Dear colleague,

For the current law set out below, $(I_d^2/g_m)^{1/p}$ is a straight line in gate voltage that meets the axis at threshold. I derive this line, follow it into the small and large regimes of each parameter, and evaluate the crossovers for a model of your fully depleted silicon-on-insulator (FDSOI) n-MOSFET at 20~K.

\subsection*{Premises and dimensionless groups}

The source is grounded, $V=V_g-V_{th}$ is the overdrive, and $g_m=\partial I_d/\partial V_g$ is taken at fixed drain voltage $V_d>0$. The channel has width $W$, length $L$ and an electron charge of magnitude $Q$ per area. I write $Q=CU$, where the capacitance per area $C$ is such that $U=V$ above threshold at zero temperature and zero drain voltage. Transport is taken to be diffusive, with a mobility set by the local charge,
\begin{equation}
\mu=\mu_g\frac{(\theta U)^{p-2}}{1+(\theta U)^{p-1}},\qquad p>1,
\label{mob}
\end{equation}
where $\mu_g$ and $\theta$ are positive constants. Put $n=p-1$, $x=\theta V$ and $\beta=\mu_gCW/L$. To first order in $V_d$ the current is $(W/L)\mu QV_d$, which for $U=V>0$ reads
\begin{equation}
I_d=Kf(x),\qquad f(x)=\frac{x^n}{1+x^n},\qquad K=\frac{\beta V_d}{\theta}.
\label{law}
\end{equation}

The model also contains a series resistance $R-\rho V$ with $R,\rho\ge0$, the thermal voltage $V_T=k_BT/q$ with $q$ the elementary charge, and the quantum capacitance $C_q$ of the channel. The eight quantities $I_d$, $V$, $V_d$, $\beta$, $\theta$, $R$, $\rho$ and $V_T$ are built from two units, the volt and the ampere. By Buckingham's theorem they form six groups: $I_d/K$, $x$ and
\begin{equation}
r=\frac{\beta R}{\theta},\qquad \gamma=\frac{\beta\rho}{\theta^2},\qquad \delta=\theta V_d,\qquad \tau=\theta V_T .
\end{equation}
The pure numbers $p$ and $\kappa=C/C_q$ complete the list. Equation~\eqref{law} is the limit $r,\gamma,\delta,\tau\to0$. I restore resistance, drain voltage and temperature one at a time, holding $\mu_g$, $\theta$ and $p$ fixed.

\subsection*{The straight line}

The reciprocal of Eq.~\eqref{law} is a constant plus a power,
\begin{equation}
\frac{1}{I_d}=\frac1K+\frac{1}{K\theta^nV^n}.
\label{recip}
\end{equation}
Differentiation removes the constant, so
\begin{equation}
H\equiv\frac{I_d^2}{g_m}=-\left[\frac{\partial(1/I_d)}{\partial V_g}\right]^{-1}=\frac{K\theta^{p-1}}{p-1}\,V^p .
\label{H}
\end{equation}
The generalised Y-function is the $p$th root of $H$:
\begin{equation}
Y\equiv H^{1/p}=S\,(V_g-V_{th}),\qquad S^p=\frac{K\theta^n}{n}=\frac{\beta V_d\,\theta^{p-2}}{n}.
\label{Y}
\end{equation}
Its intercept is $V_{th}$, and its slope fixes the product $\mu_g\theta^{p-2}$. To separate the factors, plot $1/I_d$ against $V^{-n}$ and read $1/K$ from the intercept of Eq.~\eqref{recip}. Then
\begin{equation}
\theta=\left(\frac{nS^p}{K}\right)^{1/n},\qquad \mu_g=\frac{K\theta L}{WCV_d}.
\label{extract}
\end{equation}

You can obtain the exponent beforehand, because Eq.~\eqref{H} gives $H/(\partial H/\partial V_g)=V/p$, a line of slope $1/p$. If you take the root with another exponent $s$, the curve $H^{1/s}$ is proportional to $V^{p/s}$. Its tangent at an overdrive $V_0$ then meets the axis at $V_{th}+\Delta_s$, with
\begin{equation}
\Delta_s=V_0\left(1-\frac sp\right).
\label{wrong}
\end{equation}
An exponent that is too small therefore overestimates the threshold in proportion to $V_0$.

\subsection*{Small and large overdrive}

The geometric series gives the two regimes of the current:
\begin{equation}
f=x^n\,(1-x^n+\dots)\quad(x^n\ll1),\qquad f=1-x^{-n}+\dots\quad(x^n\gg1).
\end{equation}
They cross over at $V=1/\theta$, where $I_d=K/2$. The line \eqref{Y} passes through this crossover without bending, since no expansion in $x$ entered its derivation.

From $xf'=nf(1-f)$ follows
\begin{equation}
f''=\frac{nf(1-f)(n-1-2nf)}{x^2}.
\label{fpp}
\end{equation}
For $p>2$ the transconductance thus peaks where $f=(n-1)/(2n)$. The mobility $\mu=\mu_gf/x$ peaks where $xf'=f$, that is, where $f=(n-1)/n$. The two positions and the peak mobility are
\begin{equation}
x_g=\left(\frac{p-2}{p}\right)^{1/n},\qquad x_\mu=(p-2)^{1/n},\qquad \mu_{\max}=\frac{\mu_g}{n}\,(p-2)^{(p-2)/n}.
\label{peaks}
\end{equation}
The mobility peak lies above the transconductance peak by the factor $p^{1/n}$ in overdrive.

\subsection*{Small and large exponent}

The current depends on $p$ and $x$ through $n\ln x$, because $f=1/(1+e^{-n\ln x})$. For $n|\ln x|\ll1$,
\begin{equation}
f=\frac12+\frac{n\ln x}{4}-\frac{(n\ln x)^3}{48}+\dots
\end{equation}
As $p\to1$ at fixed $x$, the current tends to $K/2$, the transconductance vanishes as $n$, and $H$ diverges as $1/n$. For $n|\ln x|\gg1$, $f$ approaches a unit step at $x=1$, with a leading deviation of magnitude $e^{-n|\ln x|}$. The crossover lies at $|\ln x|=1/n$. For large $n$ the transconductance peak moves onto the step:
\begin{equation}
\ln x_g=\frac1n\ln\frac{n-1}{n+1}=-\frac{2}{n^2}-\frac{2}{3n^4}-\dots
\end{equation}

The value $p=2$ separates two shapes of Eq.~\eqref{mob}. For $1<p<2$ the mobility diverges at threshold and falls monotonically. At $p=2$ it is $\mu_g/(1+\theta V)$, and $Y=I_d/\sqrt{g_m}$. For $p=2+\epsilon$ with $0<\epsilon\ll1$ it vanishes at threshold, and expanding $\ln x_g$ shows the transconductance peak emerging from $V=0$:
\begin{equation}
x_g=\frac\epsilon2\left[1-\epsilon\left(\ln\frac\epsilon2+\frac12\right)+\dots\right].
\end{equation}

\subsection*{Small and large series resistance}

To first order in $V_d$ the channel and series resistances add. As long as $R-\rho V\ge0$,
\begin{equation}
\frac{K}{I_d}=1+r+x^{-n}-\gamma x .
\label{series}
\end{equation}
Take $\gamma=0$ first. The constant $r$ drops out on differentiation, so $Y$ is unchanged at any $r$. The current keeps the form \eqref{law}, and the extraction \eqref{extract} returns the apparent values
\begin{equation}
K^*=\frac{K}{1+r},\qquad \theta^*=\theta\,(1+r)^{1/n},\qquad \mu_g^*=\mu_g\,(1+r)^{-(p-2)/n}.
\label{apparent}
\end{equation}
Their limits are
\begin{align}
\frac{\theta^*}{\theta}&\simeq1+\frac rn, & \frac{\mu_g^*}{\mu_g}&\simeq1-\frac{(p-2)r}{n} &&(r\ll1),\\
\frac{\theta^*}{\theta}&\simeq r^{1/n}\left(1+\frac{1}{nr}\right), & \frac{\mu_g^*}{\mu_g}&\simeq r^{-(p-2)/n}\left(1-\frac{p-2}{nr}\right) &&(r\gg1).
\end{align}
At $p=2$ the extracted $\mu_g$ is independent of $R$. For $p>2$ it is too low, although the Y-plot stays straight.

Since $r\propto1/L$, the crossover $r=1$ defines a length,
\begin{equation}
L_R=\frac{\mu_gCWR}{\theta},\qquad r=\frac{L_R}{L}.
\end{equation}
Equation~\eqref{apparent} shows that one transfer curve cannot determine $R$, $\theta$ and $\mu_g$ separately. If these three are independent of length, a set of lengths at fixed width does determine them: $V_d/K^*=R+\theta L/(\mu_gCW)$ extrapolates to $R$ at $L=0$.

For $\gamma>0$ the derivative of Eq.~\eqref{series} is $-(nx^{-p}+\gamma)$, which gives
\begin{equation}
Y=SV\left[1+\left(\frac{V}{V_R}\right)^p\right]^{-1/p},\qquad V_R=\frac1\theta\left(\frac n\gamma\right)^{1/p}.
\label{bend}
\end{equation}
For $V\ll V_R$ the line bends down as $Y\simeq SV[1-(V/V_R)^p/p]$. For $V\gg V_R$ it levels off as $Y\simeq SV_R[1-(V_R/V)^p/p]$. Because $Y/(\partial Y/\partial V_g)=V[1+(V/V_R)^p]$, the tangent at $V_0$ displaces the extracted threshold by
\begin{equation}
\Delta_\rho=-V_0\left(\frac{V_0}{V_R}\right)^p .
\label{shift}
\end{equation}

\subsection*{Small and large drain voltage}

I adopt the gradual-channel approximation at zero temperature. The quasi-Fermi potential $\phi$ runs from $0$ to $V_d$, the local charge is $C(V-\phi)$ where this is positive and zero elsewhere, and $I_d=(W/L)\int\mu Q\,d\phi$. For $V>V_d$, put $V_m=V-V_d/2$ and $x_m=\theta V_m$. Odd terms cancel in an expansion about the midpoint:
\begin{equation}
I_d=\frac K\delta\int_{x_m-\delta/2}^{x_m+\delta/2}f(u)\,du=K\left[f(x_m)+\frac{\delta^2}{24}f''(x_m)+\dots\right].
\end{equation}
Hence $K/I_d\simeq1/f-\delta^2f''/(24f^2)$, and Eq.~\eqref{fpp} gives $f''/f^2=nx_m^{-n-2}(n-1-2nf)$. Differentiating and taking the power $-1/p$, I find for $V_d\ll V_m$
\begin{equation}
Y=SV_m\left[1+\frac{A}{24p}\left(\frac{V_d}{V_m}\right)^2+\dots\right],\qquad A=(p+1)(p-2)-4nf-2n^2f^2,
\label{drain}
\end{equation}
with $f$ evaluated at $x_m$. The first-order effect moves the intercept to $V_{th}+V_d/2$. A constant resistance divided equally between source and drain leaves the midpoint of $\phi$ at $V_d/2$ and so preserves this shift. As $f$ rises from 0 to 1, $A$ falls monotonically from $(p+1)(p-2)$ to $-p(p+1)$. The second-order term is therefore at most $(p+1)(V_d/V_m)^2/24$ in magnitude.

For $0<V<V_d$ the integral starts at zero charge. Then $I_d=\beta F/\theta^2$ with $F=\int_0^xf\,du$, and $g_m=\beta f/\theta$. For $x^n\ll1$, $F=x^p/p-x^{2p-1}/(2p-1)+\dots$, so
\begin{equation}
H=\frac{\beta}{\theta^3}\frac{F^2}{f}=\frac{\beta\,x^{p+1}}{\theta^3p^2}\left[1-\frac{x^n}{2p-1}+\dots\right].
\end{equation}
The crossover is at $V=V_d$. Below it, and at small $x$, your determination of the exponent would return $p+1$.

\subsection*{Low and high temperature}

I model the film as one two-dimensional parabolic subband of mass $m$ and combined spin and valley degeneracy $g$. It couples to the gate through $C_{ox}$ per area and to no other electrode, and its edge follows the channel potential rigidly. With $\eta$ the height of the Fermi level above that edge in units of $k_BT$, Fermi--Dirac statistics and the division of the gate voltage give
\begin{equation}
Q=C_qV_T\ln(1+e^\eta),\qquad V=\frac{Q}{C_{ox}}+V_T\eta,\qquad C_q=\frac{gq^2m}{2\pi\hbar^2}.
\end{equation}
Thus $V_{th}$ is the gate voltage at which the subband starts to fill at zero temperature, and $1/C=1/C_{ox}+1/C_q$.

Define $V_F=V_T/\kappa$ and $z=U/V_F$, so that $\eta=z+\ln(1-e^{-z})$. The current is $Kf(\theta U)$, and the chain rule gives $H=S^pU^p\,dV/dU$. The Y-plot has the parametric form
\begin{equation}
V=V_F\left[z+\kappa\ln(1-e^{-z})\right],\qquad Y=SV_Fz\left[1+\frac{\kappa}{e^z-1}\right]^{1/p}.
\label{thermal}
\end{equation}
In the degenerate regime $z\gg1$, the first relation gives $U\simeq V+V_Te^{-V/V_F}$, and
\begin{equation}
Y\simeq SV\left[1+\kappa\left(\frac1p+\frac{V_F}{V}\right)e^{-V/V_F}\right].
\end{equation}
The approach to the line is exponential on the scale $V_F$, which exceeds $V_T$ by the factor $1+C_q/C_{ox}$.

In the opposite regime $z\ll\kappa$, put $y=e^{V/V_T}$ and $b=1/\kappa-1/2$. The first relation gives $z\simeq y(1-by)$, and the bracket in $Y$ becomes $(\kappa/z)(1+bz)$. Therefore
\begin{equation}
Y\simeq SV_F\,\kappa^{1/p}\,y^{(p-1)/p}\left[1-\frac{p-2}{p}\,by\right],
\end{equation}
an exponential tail below threshold.

There are two crossovers. The two terms of $dV/dU$ are equal at $z=\ln(1+\kappa)$, which is $U\simeq V_T$ for small $\kappa$, and degeneracy sets in near $U=V_F$. The first crossover ends the exponential tail, and Eq.~\eqref{thermal} places it at the overdrive $V_e=V_F[\ln(1+\kappa)-\kappa\ln(1+1/\kappa)]$. For $\tau\ll\kappa$ both crossovers lie far below $1/\theta$, and the straight line covers part of the power-law regime of the current. For $\tau\gg\kappa$ the channel is still nondegenerate when the current reaches $K/2$.

\subsection*{Numbers for the model transistor}

I take $T=20$~K, $L=28$~nm and $V_d=5$~mV. The following parameters are assumed, and all results below are the model's: $p=2.7$, $W=1000$~nm, $C_{ox}=2.5$~$\mu$F/cm$^2$, $m=0.2$ electron masses, $g=4$, $\mu_g=400$~cm$^2$/(V\,s), $\theta=2$~V$^{-1}$, $R=200$~$\Omega$ and $\rho=10$~$\Omega$/V.

They give $C_q=26.8$~$\mu$F/cm$^2$, $C=2.29$~$\mu$F/cm$^2$ and $K=81.7$~$\mu$A. The groups are $\kappa=0.0854$, $r=3.27$, $\gamma=0.0817$, $\delta=0.010$ and $\tau/\kappa=0.0404$. The voltage scales, with the peaks and the half-current point taken at zero series resistance, are:

\begin{center}
\begin{tabular}{lll}
Feature & Scale & Value\\
\hline
End of the exponential tail & $V_e$ & $-2.73$ mV\\
End of drain saturation & $V_d$ & $5$ mV\\
Onset of degeneracy & $V_F$ & $20.2$ mV\\
Transconductance peak & $x_g/\theta$ & $226$ mV\\
Mobility peak & $x_\mu/\theta$ & $405$ mV\\
Half of the limiting current & $1/\theta$ & $500$ mV\\
Levelling of $Y$ & $V_R$ & $1.54$ V
\end{tabular}
\end{center}

The crossover length $L_R=91.5$~nm exceeds $L$, so the model lies on the large-resistance side. With the constant part $R$ alone, Eq.~\eqref{apparent} gives $\theta^*=4.70$~V$^{-1}$ and $\mu_g^*=220$~cm$^2$/(V\,s). The transconductance peak moves to $96.3$~mV. Equation~\eqref{peaks} then returns a peak mobility of $112$~cm$^2$/(V\,s), against the channel's $203$~cm$^2$/(V\,s).

For a fitting window, I require each correction other than the rigid shift $V_d/2$, taken alone, to change $Y$ by less than a fraction $a$, here $1$\,\%. The thermal excess of $Y$ over $SV$ falls monotonically for $V>0$, and solving Eq.~\eqref{thermal} gives $V>41.8$~mV. The bound on the second-order term of Eq.~\eqref{drain} and the bending in Eq.~\eqref{bend} give
\begin{equation}
V>\frac{V_d}{2}+V_d\sqrt{\frac{p+1}{24a}},\qquad V<V_R\left[(1-a)^{-p}-1\right]^{1/p},
\end{equation}
that is, $V>22.1$~mV and $V<407$~mV. Temperature therefore sets the lower edge. This edge scales as $T$ at fixed $\kappa$ and $p$, and it meets the drain bound at $10.6$~K. The upper edge scales as $[L/(W\rho)]^{1/p}$.

The ratio of $Y$ to the straight line is plotted against overdrive for each correction taken alone, at $T=20$~K, $V_d=5$~mV and $\rho=10$~$\Omega$/V; the drain curve is the bound on the second-order term, relative to the shifted line $SV_m$. The thermal excess enters the band $1\pm a$ at $41.8$~mV, where the drain bound is already inside it. The gate-dependent resistance pulls $Y$ out of the band at $407$~mV and closes the window.

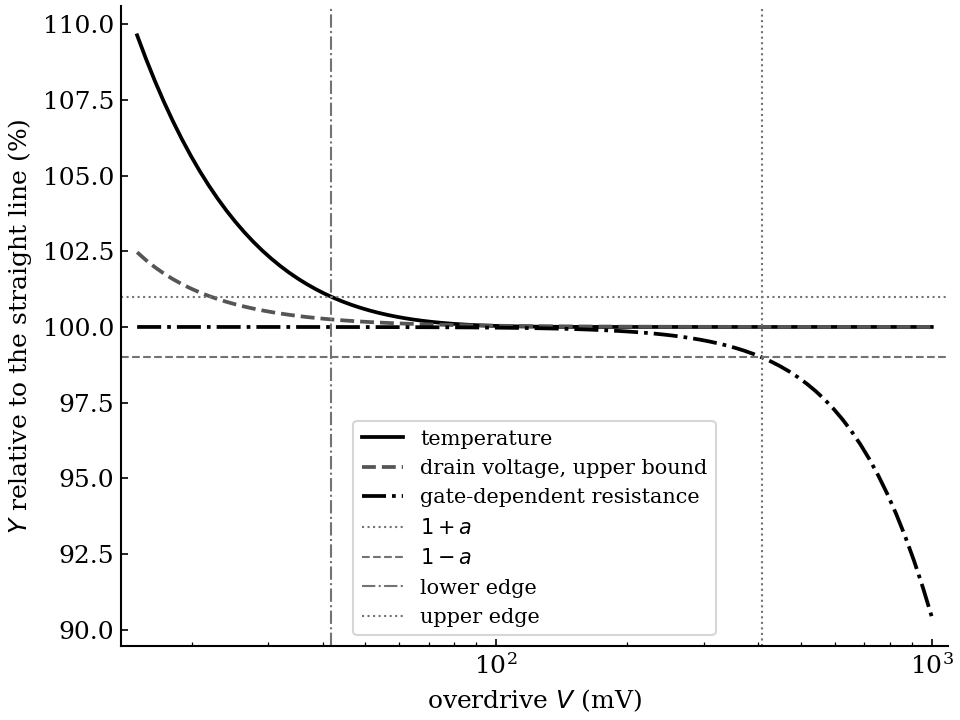

Finally, take a tangent at $V_0=200$~mV, inside this window. The drain voltage raises the extracted threshold by $2.5$~mV to first order, and by Eq.~\eqref{shift} the gate dependence of the resistance lowers it by $0.81$~mV. Using $s=2$ in place of $p$ raises it by $51.9$~mV according to Eq.~\eqref{wrong}, more than ten times either of the other two shifts.